# Counting structural parameters from site groups

## Premises and conventions

A finite group $F$ acts on the atoms of a structure. Each $g\in F$ has an orthogonal matrix $R(g)$, and these matrices form the representation $\Gamma_{xyz}$.

* **Molecule:** $F$ is the point group. The molecule is nonlinear.
* **Crystal:** $F$ is the space group modulo its lattice translations. Displacements are equal in all cells, so one "atom" $j$ means an atom together with its lattice translates.

An *orbit* is a set of atoms that $F$ carries into one another. The *site group* $S$ of an atom contains the operations that leave it in place. In a crystal, an operation that moves the atom by a lattice vector $\tau$ becomes a site operation after the translation $-\tau$, with the same $R$. The subgroup of $F$ that fixes the class $j$ therefore has the same matrices as the site group.

A displacement pattern assigns a vector $\mathbf u_j$ to each atom. An operation moves the atom and turns its vector:

$$(g\mathbf u)_{gj}=R(g)\,\mathbf u_j .$$

## Step 1: One orbit gives an induced representation

**Predict:** how does $S$ act on the three displacements of its own atom?

It acts by $R(s)$, which is the restriction $\mathrm{Res}_S\Gamma_{xyz}$. The displacement space of the orbit is the direct sum of one such three-dimensional space per atom, and $F$ permutes these spaces transitively. That is the definition of an induced representation:

$$\Gamma_{\rm orbit}=\mathrm{Ind}_S^F\,\mathrm{Res}_S\,\Gamma_{xyz}.$$

## Step 2: Count the symmetric displacements

A totally symmetric pattern satisfies $g\mathbf u=\mathbf u$ for every $g$. Choose atom 1 of the orbit.

**Predict:** if $\mathbf u_1$ is known, how much freedom remains?

None remains, because $\mathbf u_{g1}=R(g)\mathbf u_1$. This rule must give one value per atom. If $g1=h1$, then $h=gs$ with $s\in S$, and the two values agree when $R(s)\mathbf u_1=\mathbf u_1$. Conversely, a vector fixed by all of $S$ defines a symmetric pattern through the rule. Hence the number of symmetric displacements is

$$f=\dim\{\mathbf v: R(s)\mathbf v=\mathbf v\ \text{for all } s\in S\}=\frac1{|S|}\sum_{s\in S}\mathrm{tr}\,R(s),\qquad 0\le f\le 3 .$$

The second form holds because the average of $R(s)$ over $S$ is the projector on the fixed space, and the trace of a projector is its dimension.

For any irreducible representation $\Gamma$ of $F$, Frobenius reciprocity gives the multiplicity in the orbit:

$$n_\Gamma=\frac1{|S|}\sum_{s\in S}\chi_\Gamma(s)^*\,\mathrm{tr}\,R(s).$$

## Step 3: Remove rigid motions, add strains

A free geometric parameter is an independent first-order change of shape that keeps the symmetry.

**Predict:** which symmetric patterns leave the shape unchanged?

A uniform translation $\mathbf u_j=\mathbf c$ does so. It is symmetric when $R(g)\mathbf c=\mathbf c$ for all $g$; let $t$ be the number of independent $\mathbf c$. In a molecule, a rotation $\mathbf u_j=\boldsymbol\omega\times\mathbf r_j$ about a point fixed by $F$ does so too. It is symmetric when $\det R(g)\,R(g)\boldsymbol\omega=\boldsymbol\omega$; let $r$ be the number of independent $\boldsymbol\omega$. Thus

$$N_{\rm molecule}=\sum_{\rm orbits} f-t-r .$$

In a crystal, equal displacements in all cells would require $\boldsymbol\omega\times\boldsymbol\tau=0$ for every lattice vector $\boldsymbol\tau$, so $\boldsymbol\omega=0$. No rotation is subtracted. The cell itself can change through a symmetric strain tensor $\varepsilon$ with $R(g)\varepsilon R(g)^{T}=\varepsilon$. If $e$ such strains are independent,

$$N_{\rm crystal}=\Big(\sum_{\rm orbits} f-t\Big)+e .$$

The bracket counts the positional parameters at fixed cell. It also equals the number of totally symmetric vibrations of the crystal in the space of equal displacements in all cells. For a molecule, that number is $N_{\rm molecule}$.

## Step 4: Set up a spinel oxide

Take a model spinel barrier oxide of formula MgAl$_2$O$_4$. Its structure is a premise of the model. Coordinates are fractions of a cubic cell edge $a$, and the lattice is face-centred cubic. The space group is generated by the lattice translations and

* all permutations of $(x,y,z)$;
* $q_z:(x,y,z)\to(\tfrac14-x,\tfrac14-y,z)$, with $q_x$ and $q_y$ obtained by permutation;
* inversion $i:(x,y,z)\to(-x,-y,-z)$.

Modulo translations, each operation is a product of one of 2 powers of $i$, one of 4 elements $1,q_x,q_y,q_z$, and one of 6 permutations. Thus $|F|=$ 48, and the matrices form $O_h$.

The atoms are Mg at $(\tfrac18,\tfrac18,\tfrac18)$, Al at $(\tfrac12,\tfrac12,\tfrac12)$ and O at $(u,u,u)$, with $\tfrac18<u<\tfrac38$.

**Predict:** which sites leave a vector free?

| Atom | Operations that fix its class | Site group | Atoms per primitive cell | $f$ |
|---|---|---|---|---|
| Mg | permutations, $q_x,q_y,q_z$ and products | $T_d$ | 2 | 0 |
| Al | permutations, $i$ and products | $D_{3d}$ | 4 | 0 |
| O | permutations | $C_{3v}$ | 8 | 1 |

For Mg, the matrix of $q_z$ reverses $v_x$ and $v_y$, and that of $q_x$ reverses $v_z$, so $\mathbf v=0$. For Al, inversion demands $\mathbf v=-\mathbf v$, so $\mathbf v=0$. For O, the permutations demand $v_x=v_y=v_z$, which leaves one direction, $[111]$.

Inversion in $F$ reverses every translation, so $t=0$. The matrices of $q_x,q_y,q_z$ remove the off-diagonal strains, and the permutations make the diagonal ones equal, so $e=1$. Therefore

$$N_{\rm crystal}=(0+0+1-0)+1=2 .$$

The two parameters are the oxygen parameter $u$ and the edge $a$.

## Step 5: Count all vibrations

Write $d$ for the dimension of $\Gamma$. The site sums of Step 2 reduce to

$$n_{\rm Mg}=\tfrac18\left[d-\chi(C_2)-2\chi(S_4)+2\chi(\sigma_d)\right],$$

$$n_{\rm Al}=\tfrac14\left[d-\chi(C_2')-\chi(i)+\chi(\sigma_d)\right],\qquad n_{\rm O}=\tfrac12\left[d+\chi(\sigma_d)\right].$$

Here $C_2$ lies along a cube edge and $C_2'=i\sigma_d$. Threefold rotations and $S_6$ drop out because their matrices have zero trace.

**Predict:** can Al contribute to an even ($g$) representation?

It cannot. For $g$, $\chi(i)=d$ and $\chi(C_2')=\chi(\sigma_d)$, so the bracket vanishes. For $u$, both signs reverse and $n_{\rm Al}=n_{\rm O}$.

| $\Gamma$ | $d$ | $\chi(\sigma_d)$ | $\chi(C_2)$ | $\chi(S_4)$ | $n_{\rm Mg}$ | $n_{\rm Al}$ | $n_{\rm O}$ | Sum |
|---|---|---|---|---|---|---|---|---|
| $A_{1g}$ | 1 | 1 | 1 | 1 | 0 | 0 | 1 | 1 |
| $A_{2g}$ | 1 | −1 | 1 | −1 | 0 | 0 | 0 | 0 |
| $E_g$ | 2 | 0 | 2 | 0 | 0 | 0 | 1 | 1 |
| $T_{1g}$ | 3 | −1 | −1 | 1 | 0 | 0 | 1 | 1 |
| $T_{2g}$ | 3 | 1 | −1 | −1 | 1 | 0 | 2 | 3 |
| $A_{1u}$ | 1 | −1 | 1 | −1 | 0 | 0 | 0 | 0 |
| $A_{2u}$ | 1 | 1 | 1 | 1 | 0 | 1 | 1 | 2 |
| $E_u$ | 2 | 0 | 2 | 0 | 0 | 1 | 1 | 2 |
| $T_{1u}$ | 3 | 1 | −1 | −1 | 1 | 2 | 2 | 5 |
| $T_{2u}$ | 3 | −1 | −1 | 1 | 0 | 1 | 1 | 2 |

The dimensions add to 42, three for each of the 14 atoms. Uniform translations form one $T_{1u}$. Removing it leaves 39 vibrational coordinates:

$$\Gamma_{\rm vib}=A_{1g}+E_g+T_{1g}+3T_{2g}+2A_{2u}+2E_u+4T_{1u}+2T_{2u}.$$

The single $A_{1g}$ is the motion that changes $u$.

## Step 6: Put numbers on the oxygen parameter

The Mg and O atoms named above are separated by

$$d_{\rm Mg}=\sqrt3\,a\left(u-\tfrac18\right).$$

Applying $q_x$ to Al and adding the lattice vector $(0,\tfrac12,\tfrac12)$ gives an Al atom at $(\tfrac12,\tfrac14,\tfrac14)$. Its separation from the same O is

$$d_{\rm Al}=a\sqrt{\left(\tfrac12-u\right)^2+2\left(u-\tfrac14\right)^2}=a\sqrt{3u^2-2u+\tfrac38}.$$

Assume $a=$ 8.0 Å and assume $d_{\rm Mg}=$ 1.9 Å. These two values fix both parameters of the model.

**Predict:** is $d_{\rm Al}$ still free?

It is not. Solving the first equation gives

$$u=\frac18+\frac{d_{\rm Mg}}{\sqrt3\,a},$$

which is 0.2621. The second equation then gives $d_{\rm Al}=$ 1.908 Å.

**Predict:** if $u$ grows at fixed $a$, does $d_{\rm Al}$ grow too?

Differentiate both separations with respect to $u$ and divide:

$$\frac{\partial d_{\rm Al}}{\partial d_{\rm Mg}}\bigg|_a=\frac{a^2(3u-1)/d_{\rm Al}}{\sqrt3\,a}=\frac{a(3u-1)}{\sqrt3\,d_{\rm Al}} .$$

The value is −0.517. It is negative because $u<\tfrac13$ here: along the $A_{1g}$ coordinate of this model, the Mg–O separation lengthens while the Al–O separation shortens.

Metal–oxygen separation is plotted against $u$ for both metals, with the edge held at $a=$ 8.0 Å. As $u$ grows, $d_{\rm Mg}$ rises along a straight line, while $d_{\rm Al}$ falls to a minimum at $u=\tfrac13$ and then rises. The model value $u=$ 0.2621 lies on the falling side of that minimum.

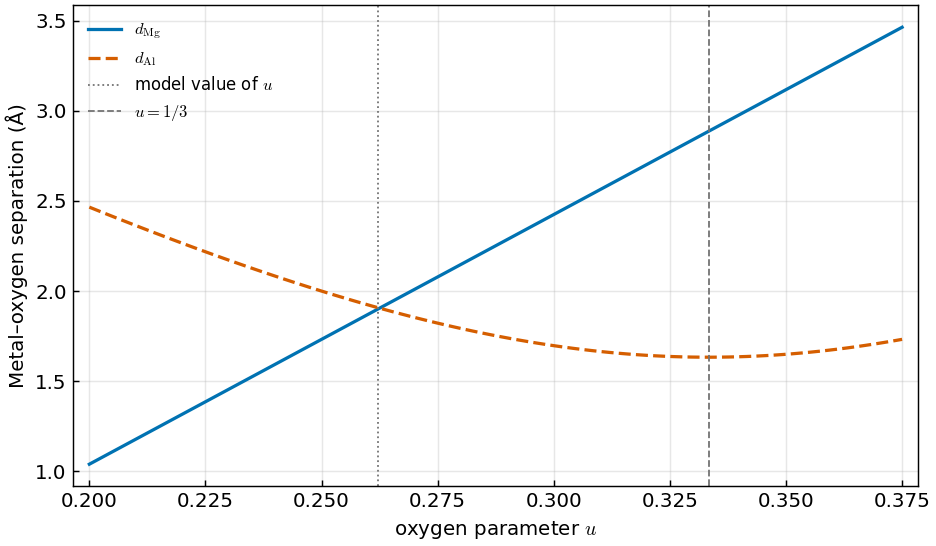

